# Reading a scaling plot: piezoelectric scattering rates

An electron in a GaAs-like model band scatters from acoustic phonons through their piezoelectric field, which the other electrons screen. The solid curves count every collision ($1/\tau_0$). The dashed ones weight each collision by $1-\cos\theta$, with $\theta$ the deflection angle, and so measure the loss of forward motion ($1/\tau_{tr}$). Panel (b) replots the solid-curve markers of panel (a).

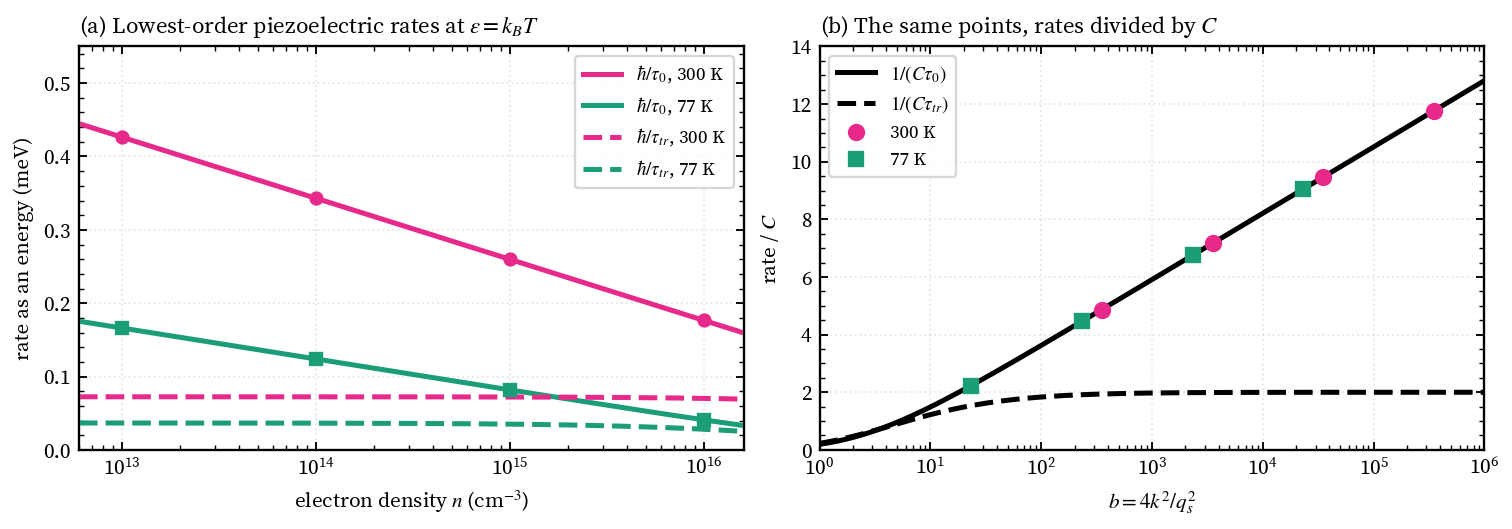

**1. Find the horizontal scale.** In (b), $k$ is the electron's wave number and $1/q_s$ the screening length. At $\varepsilon=k_BT$, $k^2\propto T$, while $q_s^2\propto n/T$. Hence

$$b\propto T^2/n.$$

Denser samples therefore lie further left in (b).

**2. Find the vertical scale.** The unit $C$ varies as $T/k$, hence as $\sqrt T$. Check this in (a): from the first marker to the last, the solid magenta line drops by about 0.25 meV and the teal one by about 0.125 meV. Their ratio, 2.0, matches $\sqrt{300/77}=1.97$.

**3. Read the shapes.** On the straight part of the solid curve in (b), each decade of $b$ adds $\ln 10\approx2.3$. Weaker screening admits ever gentler deflections, which count fully in $1/\tau_0$ but hardly at all in the dashed curve, so that curve levels off. The endless logarithmic rise belongs to the lowest-order formula with sharp energy conservation; the finite linewidth of the states makes the physical rate saturate at low density.

**4. Use it on a new case.** Take 150 K and $n=2.5\times10^{14}$ cm$^{-3}$. Compared with 300 K and $10^{15}$ cm$^{-3}$, both $T^2$ and $n$ are four times smaller, so $b$ is unchanged: the new point falls on the third magenta circle from the right in (b). Read that circle's height in (a), at $10^{15}$ cm$^{-3}$, and divide by $\sqrt2$. You should get $\hbar/\tau_0\approx0.18$ meV.

Now dilute this sample tenfold. The formula adds $(0.25/3)/\sqrt2\approx0.06$ meV to $\hbar/\tau_0$. What happens to $\hbar/\tau_{tr}$? Move one decade right along the dashed curve.